Student: I have five silane loss rates at 900 K and 100 Torr, and the hydrogen runs are slower. How do I turn that into rate constants?

Lecturer: State the data and the model first. The numbers were made for this exercise and rounded as data are. Each mixture holds 5 percent SiH₄, and H₂ replaces part of the N₂ at fixed total pressure. The vessel has constant volume and temperature. Write p for the silane partial pressure and r = −dp/dt for its loss rate, extrapolated to the starting composition from readings taken after silylene, SiH₂, has become stationary.

H₂ 0 percent: r = 0.315 Torr/s
H₂ 20 percent: r = 0.231 Torr/s
H₂ 40 percent: r = 0.189 Torr/s
H₂ 60 percent: r = 0.154 Torr/s
H₂ 80 percent: r = 0.136 Torr/s

The errors of the rates are independent, each with a relative standard error ε of 2 percent, rounding included. There is one more reading: in the run without added hydrogen the silylene mole fraction is 1.4 × 10⁻⁹, with an independent relative standard error η of 10 percent.

Student: And the model?

Lecturer: Three elementary steps in the gas:

SiH₄ → SiH₂ + H₂, constant k₁
SiH₂ + H₂ → SiH₄, constant k₋₁
SiH₂ + SiH₄ → Si₂H₆, constant k₂, taken as irreversible

We leave out all other reactions, including those at walls. We also take H₂ and N₂ as equal collision partners, so that the three constants have the same values in all five runs. The task is to find k₁, k₋₁ and k₂ with their errors.

Student: Hydrogen isn't a reactant in the first step. Why should it slow the loss of silane at all?

Lecturer: Because it sends silylene back. Let square brackets denote number densities. The silylene balance is

d[SiH₂]/dt = k₁[SiH₄] − (k₋₁[H₂] + k₂[SiH₄])[SiH₂].

Setting it to zero gives

[SiH₂] = k₁[SiH₄] / (k₋₁[H₂] + k₂[SiH₄]).

Silane is lost in the first step, regained in the second and lost again in the third:

−d[SiH₄]/dt = k₁[SiH₄] − k₋₁[H₂][SiH₂] + k₂[SiH₄][SiH₂].

By the stationary balance, the first two terms together equal k₂[SiH₄][SiH₂]. The loss rate is therefore twice that product:

−d[SiH₄]/dt = 2k₁k₂[SiH₄]² / (k₋₁[H₂] + k₂[SiH₄]).

Student: I'd have expected k₁[SiH₄] without hydrogen. You get twice as much.

Lecturer: Without hydrogen, each silylene formed goes on to consume a second silane. One molecule is lost by dissociation and one by the step to disilane, hence 2k₁[SiH₄]. When k₋₁[H₂] far exceeds k₂[SiH₄], the rate tends to 2k₁k₂[SiH₄]²/(k₋₁[H₂]), which is second order in silane and inverse first order in hydrogen.

Student: Then I fit three constants to five rates.

Lecturer: Try multiplying k₋₁ and k₂ by the same factor. What happens to the formula?

Student: The factor cancels. So the rates can't tell me k₋₁ and k₂ separately?

Lecturer: Right. They determine k₁ and the ratio ρ = k₋₁/k₂. The silylene reading must supply the third constant. Let q = [H₂]/[SiH₄], which for an ideal gas is the ratio of partial pressures, and let u = r/p. Then

u = 2k₁/(1 + ρq), or 1/u = a + bq, with a = 1/(2k₁) and b = ρ/(2k₁).

The five values of q are 0, 4, 8, 12 and 16. The silane partial pressure is 5 Torr in each run.

Student: A straight line. I'll plot 1/u against q and run an ordinary fit.

Lecturer: An ordinary fit gives each point the same absolute error in 1/u. Do your points have that?

Student: The rates have the same relative error. To first order 1/u inherits that relative error, so its absolute error grows with 1/u. The slow runs are the uncertain ones.

Lecturer: So build the relative error into the fit. Write a measured value as u = u⁰(1 + e), where u⁰ is the error-free value and e has standard deviation ε. For the true a and b we have (a + bq)u⁰ = 1, hence (a + bq)u = 1 + e. We minimise

Q = Σ [1 − (a + bq)u]²,

with the sum over the five runs. Setting the derivatives with respect to a and b to zero gives two linear equations:

Aa + Bb = D
Ba + Cb = E

A = Σu², B = Σqu², C = Σq²u², D = Σu, E = Σqu.

With Δ = AC − B², the solution is a = (CD − BE)/Δ and b = (AE − BD)/Δ.

Student: Let me put the data in. I get A = 0.009221 s⁻², B = 0.04319 s⁻², C = 0.4516 s⁻², D = 0.2050 s⁻¹ and E = 1.292 s⁻¹. That makes a = 16.00 s and b = 1.331 s.

Lecturer: And the parameters?

Student: k₁ = 1/(2a) = 0.0313 s⁻¹ and ρ = b/a = 0.0832. But a line through five points always gives me two numbers. Why should I believe this one?

Lecturer: Compare the fitted rates, p/(a + bq), with the data. In the order of the table they are 0.313, 0.234, 0.188, 0.156 and 0.134 Torr/s. The sum of squared residuals divided by ε² is Q/ε² = 1.95. Five data minus two fitted parameters leave three degrees of freedom, and the sum lies below three. The scatter gives no reason to reject the model. That doesn't prove the mechanism, since another mechanism with the same dependence on q would fit equally well.

The quotient 1/u = p/r is plotted against q for the five runs, together with the fitted line a + bq, at 900 K, a total pressure of 100 Torr and a silane partial pressure of 5 Torr. The points lie close to the line, on alternating sides of it, and show no steady bend away from it.

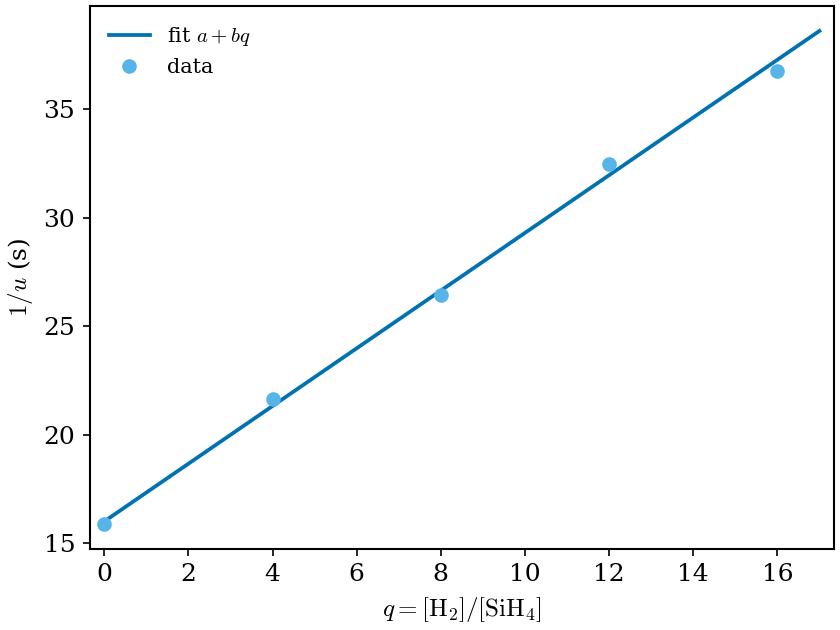

Student: Now the errors. The rates are good to 2 percent, so k₁ and ρ are good to 2 percent?

Lecturer: Let's derive it. Give a and b small errors δa and δb. To first order, the residual of a run is

1 − (a + bq)u = −e − (δa + q δb)u⁰.

Insert this into the two conditions Σu[1 − (a + bq)u] = 0 and Σqu[1 − (a + bq)u] = 0:

A δa + B δb = −Σue
B δa + C δb = −Σque

Student: You kept u as a weight, but u carries an error too.

Lecturer: That error multiplies a residual which is itself of first order, so the product is of second order and drops out here. Now look at the right-hand sides. The e are independent with variance ε², so the two sums have variances ε²A and ε²C and covariance ε²B. This is ε² times the very matrix that stands on the left. Inverting on both sides leaves ε² times the inverse matrix:

var a = ε²C/Δ, var b = ε²A/Δ, cov(a,b) = −ε²B/Δ.

In these expressions we evaluate A, B and C with the measured u, which again changes the variances in higher order alone.

Student: So a has a relative standard error of 1.8 percent and b one of 3.0 percent. Since k₁ = 1/(2a), its relative error equals that of a. For ρ = b/a I add the squares and take the root: 3.5 percent.

Lecturer: What about the covariance?

Student: It's negative. Doesn't a negative covariance reduce the error?

Lecturer: For a sum, yes. Here we have a quotient, and δρ/ρ = δb/b − δa/a. Squaring and averaging gives

(σρ/ρ)² = var b/b² + var a/a² − 2cov(a,b)/(ab).

With cov(a,b) negative, the last term is positive. If the intercept comes out too low, the slope tends to come out too high, and both raise the quotient. The relative error of ρ is 4.4 percent.

Student: That's more than twice the error of a single rate, even though I used five. Did the fit waste information?

Lecturer: Look at what two runs would give, one with q = 0 and rate r₀, the other with ratio q and rate r_q. Then

ρ = (r₀/r_q − 1)/q.

Differentiate the logarithm and insert r₀/r_q = 1 + ρq:

δρ/ρ = [(1 + ρq)/(ρq)] (δr₀/r₀ − δr_q/r_q).

With independent errors, the relative error of ρ is √2 ε(1 + ρq)/(ρq). The one in the numerator is the trouble: ρ comes from the excess of r₀/r_q over one, and a small excess carries the errors of both full rates.

Student: So with the first and second rows alone?

Lecturer: 11 percent. With the first and last rows it is 5.0 percent, and the fit to all five does better than that. For two runs, more hydrogen brings the error down towards √2 ε, but not below it. At 5 percent silane, the mixture reaches q = 19 when hydrogen has replaced all the nitrogen.

Student: Fine, that's ρ. Now give me k₂. I suppose I need the silane density?

Lecturer: Check the stationary expression. Divide numerator and denominator by [SiH₄]:

[SiH₂] = k₁/[k₂(1 + ρq)].

Student: The silane density cancels. In the run without added hydrogen it's k₁/k₂.

Lecturer: So k₂ = k₁/X, where X is the silylene number density in that run. Your reading is a mole fraction, and this is where pressure and temperature enter. The total number density of an ideal gas is P/(k_B T) = 1.07 × 10¹⁸ cm⁻³. Multiplying by the mole fraction gives X = 1.50 × 10⁹ cm⁻³.

Student: Then k₂ = 2.08 × 10⁻¹¹ cm³/s, and k₋₁ = ρk₂ = 1.73 × 10⁻¹² cm³/s. For the error of k₋₁ I combine those of ρ and k₂?

Lecturer: They aren't independent, since both contain a. Go back to quantities whose covariance you know:

k₂ = 1/(2aX), k₋₁ = b/(2a²X).

The relative changes are

δk₂/k₂ = −δa/a − δX/X
δk₋₁/k₋₁ = δb/b − 2δa/a − δX/X

and the variances follow:

(σ₂/k₂)² = var a/a² + η²
(σ₋₁/k₋₁)² = var b/b² + 4var a/a² − 4cov(a,b)/(ab) + η².

That gives 10.2 percent for k₂ and 11.6 percent for k₋₁.

Student: So a better rate measurement would hardly help k₂.

Lecturer: With perfect rates, its error would still be η, that is 10 percent. The silylene reading sets that floor for both k₂ and k₋₁. It leaves k₁ and ρ untouched, because neither was computed from X.

Student: Here's what bothers me more. Suppose the silane detector is miscalibrated. That error is the same in every run, so your independent e don't cover it.

Lecturer: Take true silane pressures that are higher than the readings by a common factor 1 + δ, in the level and in its slope. Which of our variables change?

Student: u = r/p doesn't, because the factor cancels. The true q is smaller than the one I used by the factor 1/(1 + δ), since silane is in its denominator.

Lecturer: The line 1/u = a + bq keeps its intercept, and its slope with respect to the true q is larger by 1 + δ. So k₁ and k₂ stay as they are, while ρ and k₋₁ must be multiplied by 1 + δ. For δ = 3 percent, ρ becomes 0.0857. More runs with the same detector don't reduce this shift.

Student: One last attack. You assumed stationary silylene to get the constants. Isn't it circular to trust them?

Lecturer: We can test whether they contradict the assumption. Hold [SiH₄] and [H₂] fixed and start without silylene. The balance then has the solution

[SiH₂] = (k₁[SiH₄]/λ)(1 − exp(−λt)), λ = k₋₁[H₂] + k₂[SiH₄].

The slowest approach is in the run without hydrogen, where 1/λ = 1/(k₂[SiH₄]) = 9.0 × 10⁻⁷ s. During the approach, the relative loss rate of silane is at most 2k₁. Over a time 1/λ silane therefore falls by a fraction of at most 2k₁/λ = 5.6 × 10⁻⁸. Holding the composition fixed while silylene settles agrees with the constants we found.

Student: Can I use the fit for something I didn't measure? Say all the nitrogen replaced by hydrogen.

Lecturer: Within the same premises, yes. Put q = 19 into the line, and the predicted loss rate is p/(a + bq) = 0.121 Torr/s. Its relative error follows from

var(a + bq) = var a + q² var b + 2q cov(a,b).

Student: This time it's a sum, so the negative covariance helps.

Lecturer: It does. The relative error is 1.5 percent, against 2.0 percent if you dropped the covariance. So report the covariance along with the two standard errors: it raises the error of ρ and lowers that of the predicted rate.

Student: Then my answer, for 900 K and 100 Torr within this model, with standard errors propagated from the stated independent errors of the readings, is:

k₁ = 0.0313 s⁻¹, error 1.8 percent
ρ = k₋₁/k₂ = 0.0832, error 4.4 percent
k₂ = 2.08 × 10⁻¹¹ cm³/s, error 10.2 percent
k₋₁ = 1.73 × 10⁻¹² cm³/s, error 11.6 percent

Lecturer: And what does ρ tell you about the inhibition?

Student: The rate is halved when ρq = 1. At this silane pressure that takes 60.1 Torr of hydrogen, with the same relative error as ρ. At that point half of the silylene goes back to silane, and the other half goes on to disilane.